## Beam and background in the sampling of O atoms from an oxygen plasma

**Lecturer:** Here is the problem. The neutral gas of an oxygen plasma is a mixture of O and O₂ at pressure $p$ = 2 Pa and temperature $T$ = 300 K, with atom fraction $x$ = 0.05. An O atom has mass $m$ = 16 amu, and O₂ has mass $2m$. The gas enters a single chamber through a circular orifice of diameter $d$ = 0.1 mm in a wall of zero thickness. The chamber is at the same temperature and is pumped at a speed $S$ = 0.2 m³/s for each species. A small ionizer sits on the axis, $L$ = 50 mm behind the orifice. Its O signal is proportional to the local density of O atoms, whatever their velocities. As the reference limit, no surface removes O atoms. Find:

1. the O density in the beam at the ionizer;
2. the steady O background density, and the ratio of beam to background;
3. the distance at which the two densities are equal;
4. the ratio if the chamber surfaces, of assumed area $A_w$ = 0.3 m², remove O atoms with an assumed probability $\gamma$ = 0.01 per impact.

To judge collisions, use an assumed hard-sphere cross-section $\sigma$ = 0.4 nm² for all pairs.

**Student:** Before we speak of a beam, why shouldn't the atoms collide on their way through the hole?

**Lecturer:** Compare the hole with the mean free path, which we take as $\lambda=1/(\sqrt2\,n\sigma)$. The ideal gas law gives $n=p/k_BT$ = 4.83 × 10²⁰ m⁻³, so the O density is $n_O=xn$ = 2.41 × 10¹⁹ m⁻³. In this model $\lambda$ = 3.66 mm, or 36.6 orifice diameters. We therefore treat the flow as effusive: atoms cross the orifice without collisions, from a gas that is uniform and Maxwellian up to the wall. Its normalized speed distribution and mean speed are

$$f(v)=\frac{4v^2}{\sqrt\pi\,u^3}\,e^{-v^2/u^2},\qquad u^2=\frac{2k_BT}{m},$$

$$\bar v=\int_0^\infty v f(v)\,dv=\sqrt{\frac{8k_BT}{\pi m}}.$$

For O atoms $\bar v$ = 630 m/s. The orifice has radius $a=d/2$ and area $A=\pi a^2$ = 7.85 × 10⁻⁹ m². With $\theta$ measured from the axis, the number of atoms that enter per unit time is

$$\Phi=n_OA\,\bar v\int_0^{\pi/2}\cos\theta\,\frac{2\pi\sin\theta\,d\theta}{4\pi}=\frac14\,n_O\bar vA .$$

This gives $\Phi$ = 2.99 × 10¹³ s⁻¹.

**Student:** That is a rate. The ionizer responds to a density.

**Lecturer:** Use Liouville's theorem: without collisions, the phase-space density is constant along a trajectory. At the ionizer, the directions that trace back through the orifice carry the distribution of the source, and the others carry no beam. The source is isotropic, so the beam density is $n_O$ times the fraction of the full solid angle that the orifice fills:

$$n_b=\frac{n_O}{4\pi}\int_0^a\frac{2\pi rL\,dr}{(L^2+r^2)^{3/2}}=\frac{n_O}{2}\left(1-\frac{L}{\sqrt{L^2+a^2}}\right).$$

Expanding for $a\ll L$,

$$n_b=\frac{n_OA}{4\pi L^2}\left(1-\frac{3a^2}{4L^2}+\dots\right).$$

Here $3a^2/4L^2$ = 7.50 × 10⁻⁷, and we keep the leading term. The answer to part 1 is

$n_b$ = (2.41 × 10¹⁹ m⁻³)(7.85 × 10⁻⁹ m²)/[4π(0.0500 m)²] = 6.04 × 10¹² m⁻³.

**Student:** I don't trust that. Fast atoms escape more often than slow ones, and your formula contains no speed.

**Lecturer:** They also spend less time in the ionizer. Count by flux instead. The cosine distribution in the integral for $\Phi$ gives an on-axis flux density $\Phi/(\pi L^2)$. The speeds in that flux have the distribution $vf(v)/\bar v$, which contains your preference for fast atoms. Each speed contributes its flux divided by $v$ to the density, so

$$n_b=\frac{\Phi}{\pi L^2}\int_0^\infty\frac1v\,\frac{vf(v)}{\bar v}\,dv=\frac{\Phi}{\pi\bar vL^2}.$$

Insert $\Phi=n_O\bar vA/4$ and you recover $n_OA/(4\pi L^2)$.

**Student:** Fine. What counts as background?

**Lecturer:** Atoms that have struck a chamber surface at least once. We assume that each entering atom does so before it can reach the pump, and that the background is uniform and Maxwellian. By the definition of pumping speed, the pump removes $Sn_{bg}$ atoms per unit time. In the steady state this balances the inflow:

$$n_{bg}=\frac{\Phi}{S}=\frac{n_O\bar vA}{4S}.$$

Thus $n_{bg}$ = (2.99 × 10¹³ s⁻¹)/(0.2 m³/s) = 1.49 × 10¹⁴ m⁻³. Dividing the beam density by it gives

$$\boxed{R_0=\frac{n_b}{n_{bg}}=\frac{S}{\pi\bar vL^2}}$$

and completes part 2:

$R_0$ = (0.2 m³/s)/[π(630 m/s)(0.0500 m)²] = 0.0404.

The units cancel, and the background is 24.7 times as dense as the beam.

**Student:** Then doesn't the background scatter the beam? There is O₂ in there too.

**Lecturer:** Apply the same balance to O₂, whose mean speed is $\bar v/\sqrt2$. The total chamber density is

$$n_c=\frac{n\bar vA}{4S}\left(x+\frac{1-x}{\sqrt2}\right),$$

which is 2.16 × 10¹⁵ m⁻³. The model's mean free path at that density is 820 m, or 1.64 × 10⁴ times $L$. That is consistent with a collisionless beam.

**Student:** Then I would enlarge the orifice to get more beam.

**Lecturer:** Doubling the diameter multiplies the beam density by four, and the background density by four as well. Both are proportional to $\Phi$, so the orifice area and the source density cancel in $R_0$.

**Student:** But background atoms can leave through the orifice, and that does depend on its area.

**Lecturer:** They leave at the rate $n_{bg}\bar vA/4$, which replaces $S$ by $S+\bar vA/4$. The relative change is $\bar vA/(4S)$ = 6.19 × 10⁻⁶. Independence of area thus requires $\bar vA/4\ll S$, in addition to $a\ll L$ and $d\ll\lambda$. Within those conditions you raise the ratio by pumping faster or moving closer. Setting $R_0=1$ answers part 3:

$$L_1=\sqrt{\frac{S}{\pi\bar v}}.$$

This is 10.1 mm. At the original distance, equal densities would take a pumping speed $\pi\bar vL^2$ = 4.95 m³/s.

**Student:** Why should I care? They are O atoms either way.

**Lecturer:** If you converted the whole signal to $n_O$ with the beam formula, you would overestimate $n_O$ by the factor $1+1/R_0$ = 25.7. To separate the two parts, put a shutter between orifice and ionizer. It scatters the beam into the background and leaves the inflow, and hence $n_{bg}$, unchanged. The open signal minus the closed signal then measures $n_b$. That difference is the fraction $R_0/(1+R_0)$ of the open signal, here 3.88 percent.

**Student:** Where did you use the equal temperatures? I can't see them in the ratio.

**Lecturer:** They let one $\bar v$ serve for both gases. The speed in $R_0$ belongs to the source, while $S$ is the pumping speed for gas at the chamber temperature $T_c$. Model the pump as a fully absorbing opening of area $A_p$. Then $S=\bar v_cA_p/4$, with $\bar v_c$ the mean speed at $T_c$, and

$$R_0=\frac{A_p}{4\pi L^2}\sqrt{\frac{T_c}{T}}.$$

At equal temperatures this is a ratio of two areas: $A_p$ = 12.7 cm² against $4\pi L^2$ = 314 cm².

**Student:** My last objection is that O is a radical. Suppose it recombines on the walls.

**Lecturer:** That is part 4. Keep $n_O$ in the source fixed, so that $n_b$ is unchanged. A fraction $1-\gamma$ of the entering atoms survives the first impact and joins the background. Background atoms strike the surfaces at the rate $n_{bg}\bar vA_w/4$, and a fraction $\gamma$ of those impacts removes an atom. The balance becomes

$$(1-\gamma)\,\Phi=\left(S+\frac{\gamma\bar vA_w}{4}\right)n_{bg},$$

and therefore

$$R_\gamma=R_0\,\frac{1+\gamma/\gamma_c}{1-\gamma},\qquad \gamma_c=\frac{4S}{\bar vA_w}.$$

For the assumed surfaces, $\gamma_c$ = 0.00423 and the walls add a pumping speed $\gamma\bar vA_w/4$ = 0.473 m³/s. The model gives $R_\gamma$ = 0.137, which is 3.40 times $R_0$.

**Student:** So $\gamma\ll1$ is not enough to put me in the reference limit.

**Lecturer:** Correct, you also need $\gamma\ll\gamma_c$, so that the walls remove far fewer atoms than the pump does. For $0\le\gamma<1$ the factor multiplying $R_0$ is at least one and does not contain $A$. In this model $S/(\pi\bar vL^2)$ is therefore the lower bound on the beam-to-background ratio, reached at zero surface loss, and the ratio remains independent of orifice area when the loss is included.

The distance $L$ is varied in the plot, which shows $R_0$ and $R_\gamma$ at fixed $S$ = 0.2 m³/s and $T$ = 300 K, with the assumed $\gamma$ = 0.01 and $A_w$ = 0.3 m² for $R_\gamma$. Both ratios fall as $1/L^2$, so they are parallel lines on the logarithmic axes, and the surface loss moves the point of equal densities from $L_1$ = 10.1 mm out to 18.5 mm. At our ionizer, 50 mm behind the orifice, the background dominates in both cases.

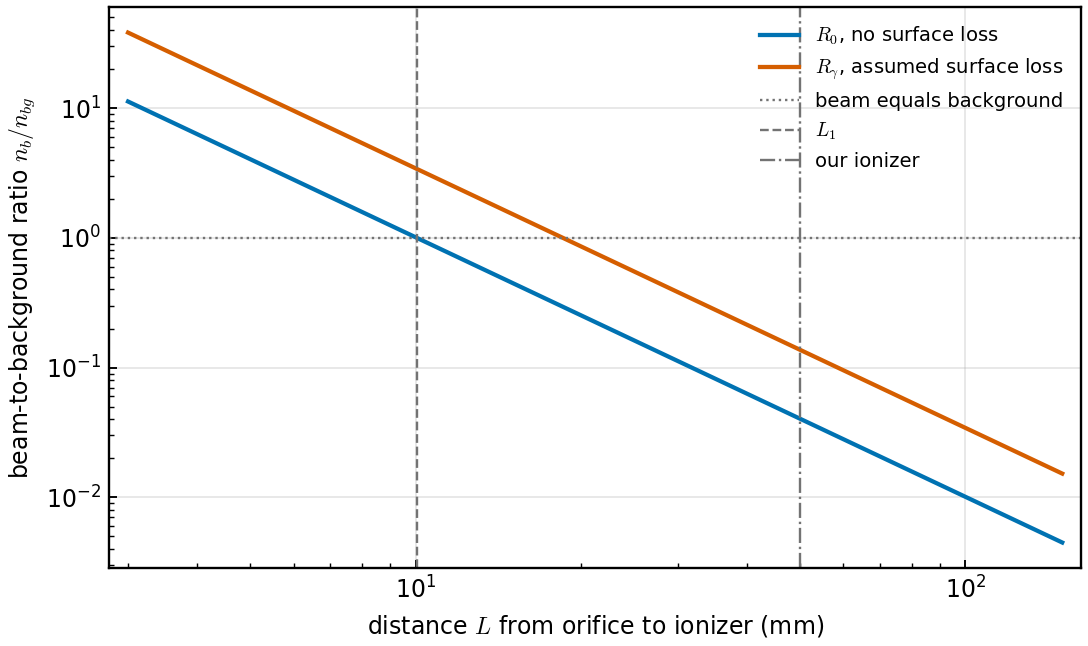

